# Electrothermal speed-up of a voltage-biased transition-edge sensor

A transition-edge sensor (TES) is a superconducting film operated inside its resistive transition, where its resistance rises with temperature. A bias source heats the film, and a thermal link carries the heat to a cold bath. An absorbed photon warms the film and raises its resistance. At constant voltage the Joule power then falls, so the electrical circuit helps the link to restore the initial temperature. This action is called negative electrothermal feedback. We derive the decay time it produces, the current pulse that carries the signal, and the leading correction to the temperature's decay time at finite photon energy, for constant heat capacity and logarithmic resistance slope.

## 1. Premises and conventions

1. **One temperature.** The film and its absorber form one body with a uniform temperature $T$ and a smooth heat capacity $C(T)>0$. Fluctuations are left out of the model.
2. **Power-law link.** The power flowing from this body to the bath is $P_b=K(T^n-T_b^n)$. The coefficient $K$, the exponent $n$ and the bath temperature $T_b$ are positive constants.
3. **No current dependence of the resistance.** The resistance $R(T)$ is a smooth, positive, increasing function of temperature over the interval considered. Its logarithmic slope is
$$\alpha=\frac{d\ln R}{d\ln T}=\frac{T}{R}\frac{dR}{dT}>0 .$$
4. **Ideal voltage bias.** The source has zero internal resistance and the circuit has zero inductance. The voltage $V>0$ across the film is constant, and the current at each instant is $I=V/R(T)$.
5. **Instantaneous absorption.** A photon deposits its whole energy $E$ as heat at time $t=0$.
6. **Small signal.** Departures from the steady state are kept to first order. Section 7 derives the leading correction.

A subscript 0 on $T$, $R$, $I$ or $P$ marks the steady state, also called the operating point. A prefix $\delta$ marks a departure from it, as in $\delta T=T-T_0$. From Section 3 onward, $C$ and $\alpha$ without an argument are the values at $T_0$. A decay time is the time in which a departure falls by a factor $e$.

## 2. Heat balance and operating point

The stored heat changes at the rate $C(T)\,dT/dt$. By conservation of energy this equals the Joule power $P_J=V^2/R(T)$, less the power lost to the bath, plus any absorbed signal power $P_s(t)$:

$$C(T)\frac{dT}{dt}=\frac{V^2}{R(T)}-K\left(T^n-T_b^n\right)+P_s(t). \tag{1}$$

Premise 4 fixes the current once the temperature is known, so the circuit adds no second differential equation. Equation (1) describes the whole dynamics.

In the steady state with no signal, both $dT/dt$ and $P_s$ vanish. The Joule power then equals the bath power, and we call their common value $P_0$:

$$P_0=\frac{V^2}{R_0}=K\left(T_0^n-T_b^n\right). \tag{2}$$

Since the Joule power is positive, $T_0>T_b$. Equation (2) also tells us how to set the bias: choose a temperature $T_0$ in the transition, evaluate $P_0$ from the link, and apply $V=\sqrt{P_0R_0}$.

At this voltage the operating point is unique within the interval of premise 3. The Joule power decreases with $T$ and the bath power increases with $T$, so their difference decreases strictly and can cross zero at most once. The difference is positive below $T_0$ and negative above it. A sensor displaced in either direction within the interval is therefore driven back toward $T_0$.

## 3. Linearising the heat balance

We expand each term of Eq. (1) about $T_0$.

**Bath power.** Differentiating the link law at fixed $T_b$ gives

$$\delta P_b=G\,\delta T,\qquad G=\left.\frac{dP_b}{dT}\right|_{T_0}=nKT_0^{\,n-1}. \tag{3}$$

The quantity $G$ is the differential thermal conductance, evaluated at the sensor temperature.

**Joule power.** At constant voltage the chain rule gives $dP_J/dT=-(V^2/R^2)\,dR/dT$. The definition of $\alpha$ gives $dR/dT=\alpha R_0/T_0$ at the operating point. Combining the two with $V^2/R_0=P_0$, we find

$$\delta P_J=-\frac{\alpha P_0}{T_0}\,\delta T. \tag{4}$$

The minus sign expresses the negative feedback: a warmer film receives less electrical power.

**Stored heat.** The left side of Eq. (1) becomes $[C+(dC/dT)\,\delta T+\dots]\,d\,\delta T/dt$. The term containing $dC/dT$ is a product of two small quantities and drops out at first order.

Now insert these expansions into Eq. (1). The steady Joule and bath powers cancel by Eq. (2), leaving

$$C\,\frac{d\,\delta T}{dt}=-\left(G+\frac{\alpha P_0}{T_0}\right)\delta T+P_s(t). \tag{5}$$

The bias acts as an extra thermal conductance $\alpha P_0/T_0$ in parallel with the link. We define the **loop gain** as the ratio of this conductance to $G$:

$$\mathcal{L}=\frac{\alpha P_0}{GT_0}. \tag{6}$$

With this definition Eq. (4) reads $\delta P_J=-\mathcal{L}G\,\delta T$, and Eq. (5) becomes

$$C\,\frac{d\,\delta T}{dt}=-G(1+\mathcal{L})\,\delta T+P_s(t). \tag{7}$$

## 4. The decay time

For a single photon, $P_s$ is an impulse of area $E$. Integrate Eq. (7) across the impulse. The term proportional to $\delta T$ is finite and contributes nothing over a vanishing interval, so the temperature jumps by

$$\Delta T=\frac{E}{C}.$$

For $t>0$ the signal power is zero. Separating variables in Eq. (7) gives $d\ln\delta T=-[G(1+\mathcal{L})/C]\,dt$, and integration from the initial value $\Delta T$ yields

$$\delta T(t)=\frac{E}{C}\,e^{-t/\tau},\qquad \tau=\frac{\tau_0}{1+\mathcal{L}},\qquad \tau_0=\frac{C}{G}. \tag{8}$$

Here $\tau_0$ is the natural thermal time constant, the decay time that results if the Joule power is held fixed. The feedback shortens it by the factor $1+\mathcal{L}$.

It remains to express $\mathcal{L}$ through the temperatures. Divide Eq. (2) by $GT_0=nKT_0^n$, which follows from Eq. (3):

$$\frac{P_0}{GT_0}=\frac{K(T_0^n-T_b^n)}{nKT_0^n}=\frac{1}{n}\left[1-\left(\frac{T_b}{T_0}\right)^n\right].$$

The coefficient $K$ cancels. Multiplying by $\alpha$ gives

$$\mathcal{L}=\frac{\alpha}{n}\left[1-\left(\frac{T_b}{T_0}\right)^n\right], \tag{9}$$

and substitution into Eq. (8) gives the result, valid under premises 1 to 6:

$$\boxed{\;\tau=\frac{C/G}{1+\dfrac{\alpha}{n}\left[1-\left(\dfrac{T_b}{T_0}\right)^n\right]}\;} \tag{10}$$

To read Eq. (10) as a design rule, hold $T_0$ fixed and readjust $V$ according to Eq. (2) whenever another parameter changes. Three consequences follow.

- **The speed-up is bounded.** For $0<T_b<T_0$ the square bracket lies between 0 and 1, so $1<\tau_0/\tau<1+\alpha/n$. The upper bound is approached as the bath is made colder.
- **A warm bath removes the speed-up.** As $T_b$ approaches $T_0$, the steady power $P_0$ tends to zero. There is then no Joule power to withdraw, and $\tau$ tends to $\tau_0$.
- **The link coefficient sets the time scale.** Doubling $K$ doubles both $G$ and $P_0$. It halves $\tau_0$ and $\tau$ and leaves their ratio unchanged.

## 5. The current pulse and the energy budget

The electrical signal is the change in current. Expanding $I=V/R$ gives $\delta I/I_0=-\delta R/R_0=-\alpha\,\delta T/T_0$. With Eq. (8),

$$\delta I(t)=-rI_0\,e^{-t/\tau},\qquad r=\frac{\alpha E}{CT_0}. \tag{11}$$

The photon produces a dip in current whose fractional depth is $r$ and whose decay time is that of the temperature.

The Joule energy withheld during the pulse is the time integral of $-\delta P_J=-V\,\delta I=\mathcal{L}G\,\delta T$. Equation (8) gives $\int_0^\infty\delta T\,dt=E\tau/C=E/[G(1+\mathcal{L})]$, so

$$E_J=-V\int_0^\infty\delta I\,dt=\frac{\mathcal{L}}{1+\mathcal{L}}\,E. \tag{12}$$

The additional heat passed to the bath is

$$E_b=G\int_0^\infty\delta T\,dt=\frac{E}{1+\mathcal{L}}. \tag{13}$$

The two add up to $E$, as energy conservation requires. This budget explains the speed-up: the link has to carry away the fraction $1/(1+\mathcal{L})$ of the photon energy, and the rest is offset by reduced electrical heating. Equation (12) also gives the photon energy from the area of the current pulse, the voltage and the loop gain, without knowledge of $C$.

## 6. Signal bandwidth

Take a sinusoidal signal power, written as the real part of $\hat P_s e^{i\omega t}$. For the periodic response, the time derivative in Eq. (7) becomes multiplication by $i\omega$. The temperature amplitude is then

$$\delta\hat T=\frac{\hat P_s}{G(1+\mathcal{L})+i\omega C}=\frac{\hat P_s}{G(1+\mathcal{L})(1+i\omega\tau)}.$$

Using $V\,\delta I=-\mathcal{L}G\,\delta T$ once more, we obtain the current responsivity:

$$\frac{\delta\hat I}{\hat P_s}=-\frac{1}{V}\,\frac{\mathcal{L}}{1+\mathcal{L}}\,\frac{1}{1+i\omega\tau}. \tag{14}$$

This is a single-pole low-pass response. Its squared magnitude falls to half its zero-frequency value at $f_c=1/(2\pi\tau)$. The feedback thus raises the corner frequency by the factor $1+\mathcal{L}$ and reduces the zero-frequency temperature response by the same factor.

## 7. How small the pulse must be

To quantify premise 6, we add one premise for this section: $C$ and $\alpha$ are constant over the temperature excursion. Writing $x=\delta T/T_0$, we then have $R=R_0(1+x)^\alpha$ and a starting value $x_0=E/(CT_0)$.

Insert this resistance into Eq. (1), divide by $GT_0$, and use $KT_0^n=GT_0/n$ and $P_0=GT_0\mathcal{L}/\alpha$. After the photon has arrived, the nonlinear heat balance is

$$\tau_0\frac{dx}{dt}=-f(x),\qquad f(x)=\frac{(1+x)^n-1}{n}+\frac{\mathcal{L}}{\alpha}\left[1-(1+x)^{-\alpha}\right]. \tag{15}$$

The binomial series turns the first term into $x+(n-1)x^2/2+\dots$ and the second into $\mathcal{L}x-\mathcal{L}(\alpha+1)x^2/2+\dots$. Their sum is

$$f(x)=(1+\mathcal{L})\,x\left[1-bx+O(x^2)\right],\qquad b=\frac{\mathcal{L}(\alpha+1)-(n-1)}{2(1+\mathcal{L})}.$$

Separating variables in Eq. (15) gives the time $t_e$ in which $x$ falls from $x_0$ to $x_0/e$:

$$t_e=\tau_0\int_{x_0/e}^{x_0}\frac{dx}{f(x)}. \tag{16}$$

The integrand expands as $[1/x+b+O(x)]/(1+\mathcal{L})$. Integrating term by term,

$$t_e=\tau\left[1+b\,x_0\left(1-e^{-1}\right)+O(x_0^2)\right]. \tag{17}$$

Equation (10) is recovered as $E\to0$, and the leading correction is small when $|b|x_0\ll1$. For $b>0$ it lengthens the decay.

## 8. Numerical illustration: a molybdenum–copper X-ray sensor

Consider a model of a molybdenum–copper sensor on a silicon chip. It absorbs X-ray photons of energy 1.5 keV and is linked to a bath at 50 mK. All the device parameters in the following table are assumed, so the results describe this model and are not measured properties of molybdenum or copper.

| Assumed parameter | Value |
|---|---|
| Operating temperature $T_0$ | 100 mK |
| Operating resistance $R_0$ | 0.01 Ω |
| Resistance slope $\alpha$, constant over the pulse | 50 |
| Heat capacity $C$ of film and absorber, constant over the pulse | 2 pJ/K |
| Link exponent $n$ | 4 |
| Link coefficient $K$ | 100 nW/K⁴ |

**Operating point.** Equation (2) gives a steady power of 9.38 pW. This requires a bias of 306 nV, at which the current is 30.6 µA. Equation (3) gives a conductance of 400 pW/K, so the natural time constant is 5 ms.

**Speed-up.** The loop gain from Eq. (9) is 11.7, and Eq. (10) gives a decay time of **0.393 ms**. The speed-up factor is 12.7, against the cold-bath bound of 13.5. The corner frequency rises from 31.8 Hz to 405 Hz.

Equation (10) gives the speed-up $\tau_0/\tau$ at any bath temperature, and the figure plots it for $\alpha$ = 25, 50 and 100, with $T_0$ = 100 mK and $n$ = 4 held fixed and the bias readjusted according to Eq. (2). Each curve levels off at its bound $1+\alpha/n$ for a cold bath and falls to 1 as $T_b$ approaches $T_0$, where no Joule power is left to withdraw. With its bath at 50 mK the model sensor already reaches 94% of its bound, so further cooling would gain little.

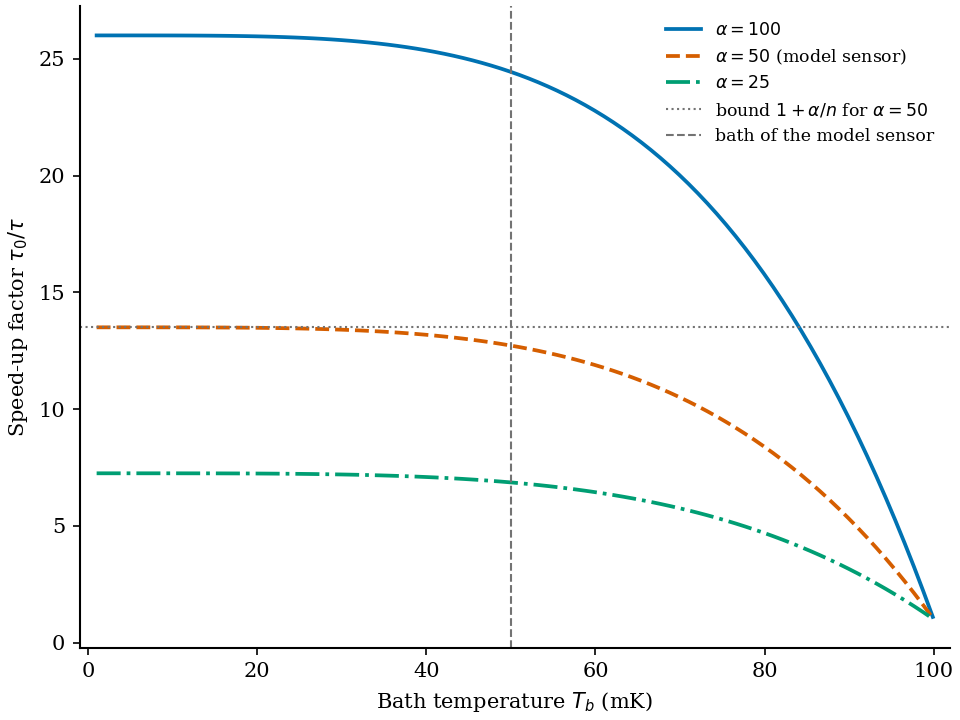

**Pulse.** One photon raises the temperature by 0.120 mK. By Eq. (11) the current dips by 1.84 µA, which is 6.0% of its steady value. Reduced Joule heating offsets 1382 eV of the photon energy, and the remaining 118 eV flows to the bath.

**Linearity.** The expansion parameter $bx_0$ equals 0.028, for which the first-order term of Eq. (17) lengthens the decay by 1.8%. Numerical integration of Eq. (16) gives 0.400 ms for $t_e$, which is 1.8% above the small-signal value. With the nonlinearity included, the model sensor therefore recovers from the photon 12.5 times faster than its natural time constant would allow.